# Purge suppression of oil backstreaming: the plug-flow assumption

## Statement

An argon purge flows down a straight round foreline of radius $a$, area $A=\pi a^2$ and length $L$, towards an oil-sealed pump. Its throughput is $Q=pUA$, where $p$ is the pressure and $U$ the mean gas speed. Let $S$ be the section-averaged oil vapour density at distance $L$ upstream, divided by that at the pump end. With plug flow,

$$S_0=e^{-\Lambda},\qquad \Lambda=\frac{UL}{D}=\frac{QL}{A\,pD},$$

where $D$ is the diffusion coefficient of oil vapour in argon. If the plug profile is replaced by the parabolic profile of laminar flow, the first correction is

$$S\simeq\exp\!\left[-\Lambda\left(1-\frac{\mathrm{Pe}^2}{48}\right)\right],\qquad \mathrm{Pe}=\frac{Ua}{D}=\frac{Q}{\pi a\,pD}.$$

Plug flow therefore overstates the suppression. At fixed temperature $pD$ is constant in the continuum regime, so the corrected result, like the first, depends on throughput and not on pressure.

The premises are steady, isothermal continuum flow at uniform pressure, dilute vapour, no slip of the gas at the wall, and no net exchange of oil with the wall. There is no net oil flux along the line, and the oil density has the same radial shape at every section.

## Where the assumption enters

Let $x$ run upstream from the pump end, and let $u(r)$ be the gas speed towards the pump. With angle brackets for the average over a section, zero net oil flux means

$$-D\frac{d\langle n\rangle}{dx}-\langle un\rangle=0 .$$

Plug flow sets $u=U$, so that $\langle un\rangle=U\langle n\rangle$. The equation then closes in $\langle n\rangle$ and integrates to $S_0$. With a profile, $\langle un\rangle$ depends on how the oil is distributed across the section, and this distribution has to be found first.

## Proof of the correction

Laminar flow has $u=Uv$ with $v=2(1-\rho^2)$ and $\rho=r/a$, so $\langle v\rangle=1$. The steady balance of diffusion and convection is

$$D\nabla^2 n+u\,\frac{\partial n}{\partial x}=0 .$$

Insert $n=f(\rho)\,e^{-kx/a}$, where $k$ is the dimensionless decay rate:

$$\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{df}{d\rho}\right)=k\,(\mathrm{Pe}\,v-k)\,f,\qquad f'(1)=0 .$$

The average of the left side over the section vanishes, because $f$ is regular on the axis and $f'(1)=0$. Hence, for $k\neq0$,

$$k=\mathrm{Pe}\,\frac{\langle vf\rangle}{\langle f\rangle},$$

which is also the condition of zero net flux.

For small $\mathrm{Pe}$, $f$ is uniform to lowest order and $k=\mathrm{Pe}$, the plug-flow rate. At the next order write $f=1+\mathrm{Pe}^2g$. Since $v-1=1-2\rho^2$,

$$\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{dg}{d\rho}\right)=1-2\rho^2,\qquad g=\frac{\rho^2}{4}-\frac{\rho^4}{8}.$$

This $g$ satisfies $g'(1)=0$. An added constant would not matter, because $\langle v-1\rangle=0$. The function rises from axis to wall, so oil is enriched where the purge is slower. With $s=\rho^2$ the section average is an integral over $s$ from 0 to 1:

$$\frac{k}{\mathrm{Pe}}-1\simeq\mathrm{Pe}^2\langle(v-1)g\rangle
=\mathrm{Pe}^2\int_0^1(1-2s)\left(\frac s4-\frac{s^2}{8}\right)ds=-\frac{\mathrm{Pe}^2}{48}.$$

Since $S=e^{-kL/a}$ and $\Lambda=\mathrm{Pe}\,L/a$, the stated correction follows.

## Size in a sputter-tool foreline

Take a line of diameter 40 mm and length 0.5 m, with an argon throughput of 0.0200 Pa m³/s. The model uses an assumed $pD$ of 0.500 Pa m²/s, so the following values belong to the model.

| Quantity | Value |
|---|---|
| $\mathrm{Pe}$ | 0.637 |
| Plug-flow exponent $\Lambda$ | 15.9 |
| Relative reduction of the exponent, $\mathrm{Pe}^2/48$ | 0.844 % |
| $S_0$, plug flow | 1.22 × 10⁻⁷ |
| $S$, with the first correction | 1.40 × 10⁻⁷ |

The exponent falls by

$$\Lambda\,\frac{\mathrm{Pe}^2}{48}=\frac{\mathrm{Pe}^3L}{48\,a},$$

which is 0.134 here. The oil density at the upstream end is therefore 14.4 % higher than plug flow predicts. This relative change, $S/S_0-1=\exp(\Lambda\,\mathrm{Pe}^2/48)-1$, is greater than $\Lambda\,\mathrm{Pe}^2/48$. Since $\Lambda>1$ here, it exceeds the relative change in the exponent, $\mathrm{Pe}^2/48$.

The first-order rate can be checked against the full radial equation. For the corrected value $k=$ 0.63124, a Galerkin solution with a cubic polynomial in $\rho^2$ requires $\mathrm{Pe}=$ 0.63654, while the setting has 0.63662. The difference is less than one twentieth of the correction $\mathrm{Pe}-k$.

The decay rate relative to plug flow, $k/\mathrm{Pe}$, is plotted against $\mathrm{Pe}$, the only parameter of the radial equation, from the same cubic Galerkin solution and from the first correction. The two curves nearly coincide at the foreline's $\mathrm{Pe}=$ 0.637. Towards larger $\mathrm{Pe}$ the first correction falls below the Galerkin curve and so exaggerates the departure from plug flow.

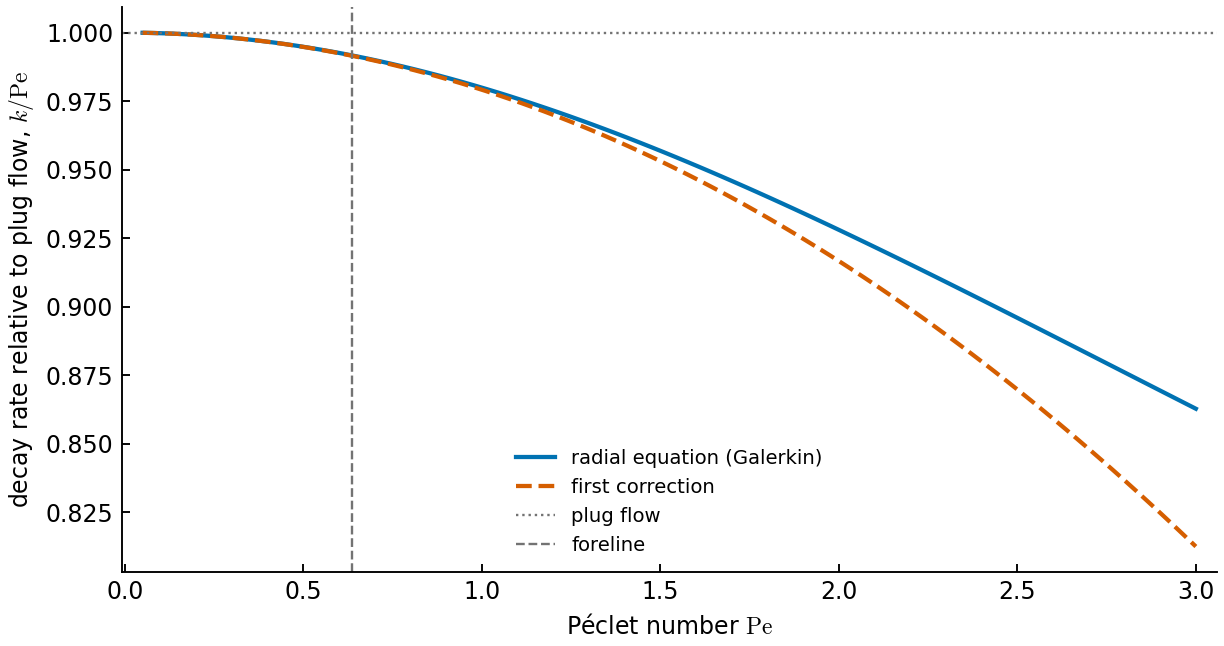

At fixed geometry and $pD$, doubling $Q$ doubles $\Lambda$ but multiplies the loss of exponent by eight, as long as the first correction suffices. At fixed $Q$, $L$ and $pD$, the loss varies as $a^{-4}$.